# Margin comments on the uniformly coated sphere: reading the source from the film

**On "a small source".** The source is a flat emitter, treated as a point, that sends a total mass $M$ into the half-space in front of it. Atoms fly straight without collisions, stick where they land, and form a thin film of one density $\rho$. The thickness $t$ is measured along the local normal of the substrate. The mass per solid angle is proportional to $\cos^n\alpha$, where $\alpha$ is the angle from the source normal and $n\ge 0$ is a constant. Since $\int_0^{\pi/2}\cos^n\alpha\;2\pi\sin\alpha\,d\alpha=2\pi/(n+1)$, the normalised law is

$$\frac{dM}{d\Omega}=\frac{M(n+1)}{2\pi}\cos^n\alpha .$$

A surface element $dA$ at distance $r$, whose normal makes the angle $\varphi$ with the ray, subtends $d\Omega=\cos\varphi\,dA/r^2$. Therefore

$$t=\frac{V(n+1)}{2\pi}\,\frac{\cos^n\alpha\,\cos\varphi}{r^2},\qquad V=\frac{M}{\rho}. \tag{1}$$

Mass and density enter through their ratio. Thickness readings can determine the emitted volume $V$, but cannot split it into $M$ and $\rho$.

**On "tangent to the inside of a sphere".** Put the source at the lowest point of a sphere of radius $R$. Call the diameter through it the axis, and the upper end of that diameter the pole. A point of the wall lies at the angle $\psi$ from the pole as seen from the centre, and at the angle $\theta$ from the axis as seen from the source. Source, centre and point form an isosceles triangle with base angles $\theta$ and $\varphi$, so

$$\varphi=\theta,\qquad \psi=2\theta,\qquad r=2R\cos\theta .$$

A tangent source has its normal along the axis. Then $\alpha=\theta$, and (1) becomes

$$t=\frac{M(n+1)}{8\pi\rho R^2}\cos^{n-1}\theta . \tag{2}$$

Emission supplies $n$ powers of the cosine, oblique incidence supplies one, and the inverse square of the distance removes two.

**On "uniform".** From (2), $d\ln t/d\theta=-(n-1)\tan\theta$. The film thins away from the pole for $n>1$ and thickens for $n<1$. It is uniform if and only if $n=1$, and then

$$t=\frac{M}{4\pi\rho R^2}. \tag{3}$$

No atom is redirected, so a dome that covers part of the sphere receives the same local thickness as the closed sphere would. With its rim at $\theta_m$ it collects the fraction $1-\cos^{n+1}\theta_m$ of the emitted mass.

**The readings.** Aluminium is evaporated onto a stationary dome of sphere radius $R$ = 400 mm from a source on that sphere. Nine witness pieces lie flush with the dome along one meridian, from rim to rim, and $\psi$ and $\theta$ now carry a sign. The thicknesses below were made for this exercise and are rounded to whole nanometres. The errors of $\ln t$ are taken as independent and Gaussian, with zero mean and standard deviation $\sigma$ = 0.5 %, rounding included. The positions are taken as known. Angles in formulas are in radians.

| $\psi$ (degrees) | $t$ (nm) | $\ln\cos\theta$ | $\tan\theta$ |
|---|---|---|---|
| -80 | 483 | -0.2665 | -0.8391 |
| -60 | 485 | -0.1438 | -0.5774 |
| -40 | 493 | -0.0622 | -0.3640 |
| -20 | 493 | -0.0153 | -0.1763 |
| 0 | 496 | 0 | 0 |
| 20 | 503 | -0.0153 | 0.1763 |
| 40 | 502 | -0.0622 | 0.3640 |
| 60 | 510 | -0.1438 | 0.5774 |
| 80 | 510 | -0.2665 | 0.8391 |

The unknowns are $n$ and $V$. Equation (2) is even in $\theta$ for every $n$, whereas the readings are higher on the positive side, so the model needs a third unknown.

**On a source that is not quite tangent.** Let the source normal be tilted by $\beta$ toward positive $\psi$, and take the tilt to lie in the plane of the witnesses. This leaves $r$ and $\varphi$ unchanged and makes $\cos\alpha=\cos(\theta-\beta)=\cos\beta\cos\theta\,(1+\tan\beta\tan\theta)$. For $|\theta-\beta|<\pi/2$, equation (1) gives

$$t=t_p\cos^{n-1}\theta\,(1+\tan\beta\tan\theta)^n,\qquad t_p=\frac{V(n+1)\cos^n\beta}{8\pi R^2}, \tag{4}$$

where $t_p$ is the thickness at the pole. Define $x=\ln\cos\theta$, $z=\tan\theta$ and $y=\ln(t/t_*)$, with the arbitrary reference $t_*$ = 500 nm. To first order in $z\tan\beta$,

$$y=\ln\frac{t_p}{t_*}+b\,x+g\,z,\qquad b=n-1,\qquad g=n\tan\beta . \tag{5}$$

The departure from the cosine law multiplies an even function of position, and the tilt multiplies an odd one.

**On why the fit separates.** Let a bar denote the mean over the $N=9$ witnesses, and put $u_i=x_i-\bar x$. Then (5) reads $y_i=m+bu_i+gz_i$, with $m=\ln(t_p/t_*)+b\bar x$. The definition of $u_i$ and the symmetric positions give $\sum u_i=\sum z_i=\sum u_iz_i=0$. Setting the derivatives of $\sum(y_i-m-bu_i-gz_i)^2$ to zero therefore yields three separate equations:

$$m=\bar y,\qquad b=\frac{\sum u_iy_i}{S_u},\qquad g=\frac{\sum z_iy_i}{S_z}, \tag{6}$$

with $S_u=\sum u_i^2$ and $S_z=\sum z_i^2$. The positions give $\bar x$ = −0.1084, $S_u$ = 0.08586 and $S_z$ = 2.402. The readings give $m$ = -0.0057, $b$ = 0.0072 and $g$ = 0.0353. The source parameters follow from

$$n=1+b,\qquad \tan\beta=\frac gn,\qquad V=\frac{8\pi R^2\,t_*\,e^{\,m-b\bar x}}{(n+1)\cos^n\beta}. \tag{7}$$

**On how the errors carry through.** Each estimate in (6) is a weighted sum $\sum w_iy_i$. For independent errors of equal size, two sums with weights $w_i$ and $w_i'$ have the covariance $\sigma^2\sum w_iw_i'$. The three sets of weights, $1/N$, $u_i/S_u$ and $z_i/S_z$, are mutually orthogonal. Hence $m$, $b$ and $g$ are uncorrelated, with standard deviations

$$\sigma_m=\frac{\sigma}{\sqrt N},\qquad \sigma_b=\frac{\sigma}{\sqrt{S_u}},\qquad \sigma_g=\frac{\sigma}{\sqrt{S_z}} .$$

Differentiating the first two relations in (7) gives $\delta n=\delta b$ and

$$\delta\beta=\frac{\cos^2\beta}{n}\,(\delta g-\tan\beta\;\delta b).$$

In $\ln V$ the term $-n\ln\cos\beta$ varies by $-\ln\cos\beta\;\delta b+n\tan\beta\;\delta\beta$. Inserting $\delta\beta$ and collecting terms,

$$\frac{\delta V}{V}=\delta m-k\,\delta b+\sin\beta\cos\beta\;\delta g,\qquad k=\bar x+\frac1{n+1}+\ln\cos\beta+\sin^2\beta . \tag{8}$$

Uncorrelated contributions add in quadrature. Thus $\sigma_n=\sigma_b$ and, to first order in the errors,

$$\sigma_\beta=\frac{\cos^2\beta}{n}\sqrt{\sigma_g^2+\sigma_b^2\tan^2\beta},\qquad \frac{\sigma_V}{V}=\sqrt{\sigma_m^2+k^2\sigma_b^2+\sigma_g^2\sin^2\beta\cos^2\beta}.$$

**What the readings say.**

| Parameter | Estimate | Standard deviation |
|---|---|---|
| exponent $n$ | 1.007 | 0.017 |
| tilt $\beta$ (degrees) | 2.01 | 0.19 |
| volume $V$ (cm³) | 0.997 | 0.007 |

The exponent lies within one standard deviation of the cosine law. The tilt lies more than ten standard deviations from zero. With an assumed density of 2.7 g/cm³ for the model film, the emitted mass is 2.69 ± 0.02 g. This mass is the model's, and a relative error in the assumed density passes into it one for one.

**On checking the fit.** If the model holds, the sum of squared residuals divided by $\sigma^2$ follows a $\chi^2$ distribution with $N-3=6$ degrees of freedom, of mean 6 and standard deviation $\sqrt{12}$. The readings give 5.1, within one standard deviation of that mean. Leaving out the tilt adds $g^2S_z/\sigma^2$ and raises the sum to 125, for 7 degrees of freedom.

The term dropped between (4) and (5) is $n\ln(1+z\tan\beta)-gz$. Evaluated at the fitted parameters and passed through (6) and (8), it shifts $n$ by 0.0016 and $V$ by -0.08 %. Each shift is less than a fifth of the corresponding standard deviation.

**On why the volume is less certain than the thickness.** The geometric mean of the readings, $t_*e^m$, is known to 0.17 %, but $V$ is known to 0.69 %. The largest contribution is $k\sigma_b$ = 0.67 %, with $k$ = 0.390. To interpret $k$, average $\ln\cos\alpha$ over the emitted mass, writing $\mu=\cos\alpha$:

$$\int_0^1(n+1)\,\mu^n\ln\mu\;d\mu=-\frac1{n+1}.$$

At zero tilt, $k$ is therefore the mean of $x$ over the witnesses minus its mean over the emitted mass. A tangent cosine source puts 41 % of its mass on this dome, and the fitted exponent has to account for the rest.

If $n=1$ is imposed as a premise, orthogonality leaves $m$ and $g$ unchanged and the term in $\delta b$ disappears. Then

$$V=4\pi R^2\,t_*e^m\sqrt{1+g^2},$$

which is 1.000 cm³ with a relative standard deviation of 0.17 %. Set tangent, this source would give by (3) a uniform film of 497.4 ± 0.8 nm.

**On where to put the witnesses.** Near the pole $x\simeq-\theta^2/2$. For a narrow pattern of witnesses, $S_u$ thus scales as the fourth power of the angular width, and $\sigma_n$ as its inverse square. Halving all nine angles raises $\sigma_n$ from 0.017 to 0.073.

A scan from the pole to one rim loses the orthogonality of $u$ and $z$. Fit (2) to the five witnesses with $\psi\ge0$, and let $u_i'$ be their values of $x$ measured from their own mean. The slope is $\sum u_i'y_i/\sum u_i'^2$, so the ignored term $gz_i$ shifts the exponent by

$$\Delta n=g\,\frac{\sum u_i'z_i}{\sum u_i'^2}.$$

This is -0.103 here, and it has the opposite sign on the other half of the meridian. The positive half of the readings yields $n$ = 0.909 and the negative half $n$ = 1.100, each with a standard deviation of 0.023. Either half alone would put the exponent more than three standard deviations from 1, by mistaking tilt for a change in the emission law.

Can a change of exponent mimic the tilt across the whole dome? The plot compares the nine readings with the fit (5), for $n$ = 1.007 and $\beta$ = 2.01°, and with the tangent law (2) fitted to each half of the meridian and continued over the other. Each tangent curve is even in $\psi$, so it follows the trend of its own half and bends the wrong way on the other, whereas the tilted source follows the readings from rim to rim.

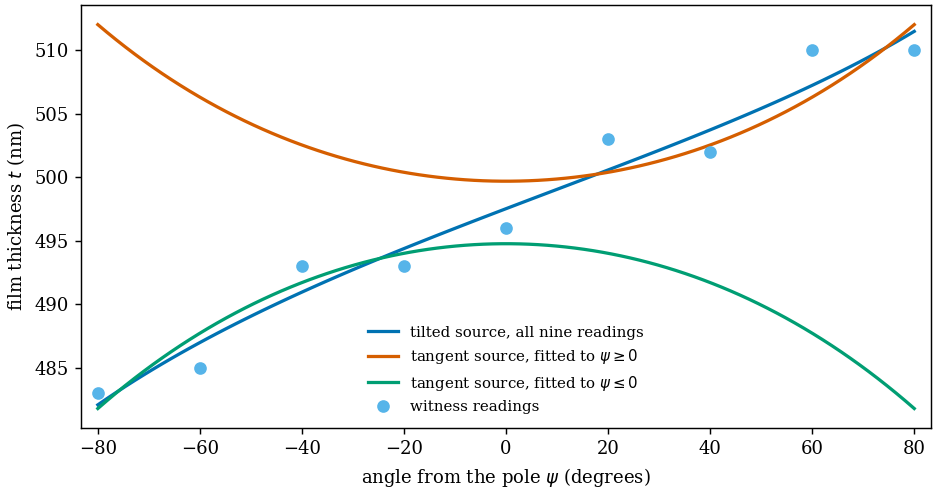

**On errors that the residuals miss.** A gauge that reads every thickness too high by the factor $1+s$ adds $\ln(1+s)$ to every $y_i$. By (6) and (7) it multiplies $V$ by $1+s$ and leaves $n$, $\beta$ and the residuals unchanged. An error in the adopted $R$, at fixed angles, likewise leaves them unchanged and gives $\delta V/V=2\,\delta R/R$.

The height of the source needs the general law (1). Let an untilted source lie on the axis at the distance $a$ below the centre, and put $D=R^2-a^2$. Then

$$r^2=R^2+a^2+2aR\cos\psi,$$

$$r\cos\alpha=a+R\cos\psi=\frac{r^2-D}{2a},\qquad r\cos\varphi=R+a\cos\psi=\frac{r^2+D}{2R}.$$

For $n=1$ and $a=R(1-\epsilon)$, at wall points in front of the source,

$$t=\frac{V}{4\pi Ra}\left(1-\frac{D^2}{r^4}\right)=\frac{V}{4\pi R^2(1-\epsilon)}\left[1-\frac{\epsilon^2}{4\cos^4(\psi/2)}+O(\epsilon^3)\right].$$

Where $4\cos^4(\psi/2)\gg\epsilon$, raising a cosine source thickens the film by the fraction $\epsilon$ and keeps it uniform, to first order, so there the displacement acts like a gauge error. For an assumed rise of 4 mm, this condition holds over the whole dome, and passing the profile through (6) and (7) shifts $n$ by 0.0002 and overstates $V$ by 1.0 %. The latter exceeds the statistical error of $V$.

**On rotating the dome.** With $n=1$, the tilt found above makes the ratio of the two rim thicknesses on the stationary dome $(1+g\tan\theta_m)/(1-g\tan\theta_m)$ = 1.061. Now let the dome make a whole number of turns about the axis, at constant speed and constant emission rate. At the azimuth $\lambda$ from the direction of tilt,

$$\cos\alpha=\cos\theta\cos\beta+\sin\theta\sin\beta\cos\lambda .$$

Provided that $\theta_m+|\beta|<\pi/2$, the whole dome stays in front of the source. For $n=1$ the thickness is linear in $\cos\alpha$, the term in $\cos\lambda$ averages to zero, and

$$t=\frac{V\cos\beta}{4\pi R^2}$$

at every point of the dome, here 497.1 nm.

Rotation does not alter the profile (2) of a tangent source, which has no dependence on azimuth. Its ratio of largest to smallest thickness is $(\cos\theta_m)^{-|n-1|}$. For exponents within two standard deviations of the fitted one, this ratio exceeds 1 by at most 1.1 %.

**On the rate monitor.** Let a fixed monitor lie flush with the sphere beyond the rim, on the meridian of the witnesses, at the coordinates $x_q$ and $z_q$. By (5), the factor that converts its reading to the thickness at the pole, and the error of that factor, are

$$F=\frac{t_p}{t_q}=e^{-bx_q-gz_q},\qquad \frac{\sigma_F}{F}=\sigma\sqrt{\frac{x_q^2}{S_u}+\frac{z_q^2}{S_z}} .$$

The volume and any common gauge factor of the witnesses cancel. A tangent cosine source has $F=1$ wherever the monitor lies on the sphere. For the source inferred here and a monitor at $\psi$ = 100°, the factor is 0.962 ± 0.008.